## How long a water pulse removes the chlorine in HfO₂ ALD?

I model the water half-cycle as one elementary exchange,

$$\text{Hf–Cl}^*+\mathrm{H_2O(g)}\rightarrow\text{Hf–OH}^*+\mathrm{HCl(g)},$$

where a star marks a surface site. Sites are identical and independent, gases are ideal, and the chlorinated fraction $\theta$ starts at 1. At 600 K, water stays at $p_w=$ 20 Pa and HCl at $p_h=$ 2 Pa throughout the pulse. I assume a forward rate constant $k_f=$ 0.5 Pa⁻¹ s⁻¹ and a standard reaction Gibbs energy $\Delta G^\circ=$ −20 kJ/mol, with the same standard pressure for both gases.

What pulse length brings $\theta$ down to $\theta_t=$ 1.0 × 10⁻⁵?

## Answer

At this gas composition, no pulse length does.

### A wrong attempt

**The following argument is wrong.** Treat the leftover chlorine as sites that have not yet had time to react:

$$\frac{d\theta}{dt}=-a\theta,\qquad a=k_fp_w.\tag{1}$$

Then $\theta=e^{-at}$ with $a=$ 10 s⁻¹, so extending the pulse to $t_t=\ln(1/\theta_t)/a=$ 1.15 s supposedly meets the target.

### The symptom

Count the Gibbs energy of surface plus gas per mole of sites, from the fully chlorinated state. Including the mixing entropy of independent sites,

$$g=(1-\theta)\left[\Delta G^\circ+RT\ln\frac{p_h}{p_w}\right]+RT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

The reaction Gibbs energy is therefore

$$\Delta_rG=-\frac{dg}{d\theta}=RT\ln\frac{(1-\theta)\,p_h}{K\theta\,p_w},\tag{2}$$

with exchange constant $K=e^{-\Delta G^\circ/RT}=$ 55.1.

Along the wrong solution, $\Delta_rG$ crosses zero at 0.631 s and reaches +25.9 kJ/mol at $t_t$. Equation (1) keeps driving the reaction forward while $g$ rises, violating the second law at fixed temperature and pressures.

### The faulty line

Equation (1) omits readsorption: HCl reacts with a hydroxylated site, restoring Hf–Cl and releasing water. The removal rate shrinks with $\theta$, whereas readsorption grows with $1-\theta$, so the two eventually balance.

### The mended derivation

With reverse rate constant $k_r$, mass action gives

$$\frac{d\theta}{dt}=-a\theta+b(1-\theta),\qquad b=k_rp_h.\tag{3}$$

Detailed balance requires this rate to vanish where (2) does, which fixes $k_r=k_f/K$ and $b=$ 0.0182 s⁻¹. At constant pressures the solution with $\theta(0)=1$ is

$$\theta(t)=\theta_{eq}+(1-\theta_{eq})\,e^{-(a+b)t},\tag{4}$$

$$\boxed{\theta_{eq}=\frac{b}{a+b}=\frac{1}{1+Kp_w/p_h}}$$

The second term of (4) is positive, so $\theta$ approaches $\theta_{eq}$ from above. A longer pulse shrinks that term and leaves the floor unchanged. Raising $k_f$ at fixed $K$ leaves it unchanged too.

### The size of the error

For this model the floor is $\theta_{eq}=$ 0.00181.

| Pulse (s) | Wrong $\theta$ | Mended $\theta$ | Mended/wrong |
|---|---|---|---|
| 0.200 | 0.135 | 0.136 | 1.01 |
| 1.15 | 1.00 × 10⁻⁵ | 0.00182 | 182 |
| 2.30 | 1.00 × 10⁻¹⁰ | 0.00181 | 1.81 × 10⁷ |

At $t_t$ the wrong attempt underestimates the residual chlorine by a factor of 182. Doubling that pulse removes just 0.54% of what remains. If the leftover ligands are buried, with a fixed number of sites per deposited Hf atom, the model film's Cl/Hf ratio is underestimated by the same factor.

Reaching the target in finite time requires $\theta_{eq}<\theta_t$, that is,

$$p_h<Kp_w\frac{\theta_t}{1-\theta_t}.$$

At the stated temperature and water pressure, the HCl pressure must fall below 0.0110 Pa, a reduction by more than a factor of 181.

The condition $\theta_{eq}<\theta_t$ shows up when the mended solution (4) and the wrong $e^{-at}$ are plotted against pulse length at 600 K and $p_w=$ 20 Pa. At $p_h=$ 2 Pa the mended curve follows the wrong one at first, then levels off at $\theta_{eq}=$ 0.00181, far above the target. With the HCl pressure lowered to 0.002 Pa, the floor lies below the target, and the curve crosses $\theta_t$ shortly after $t_t$.

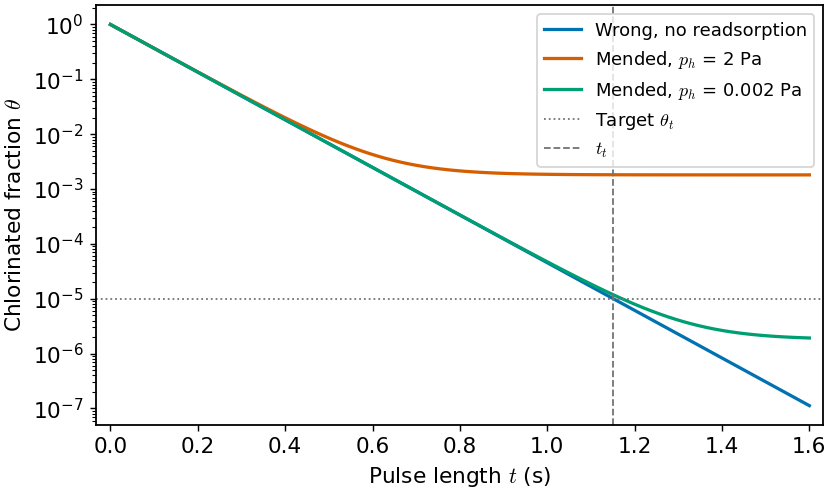

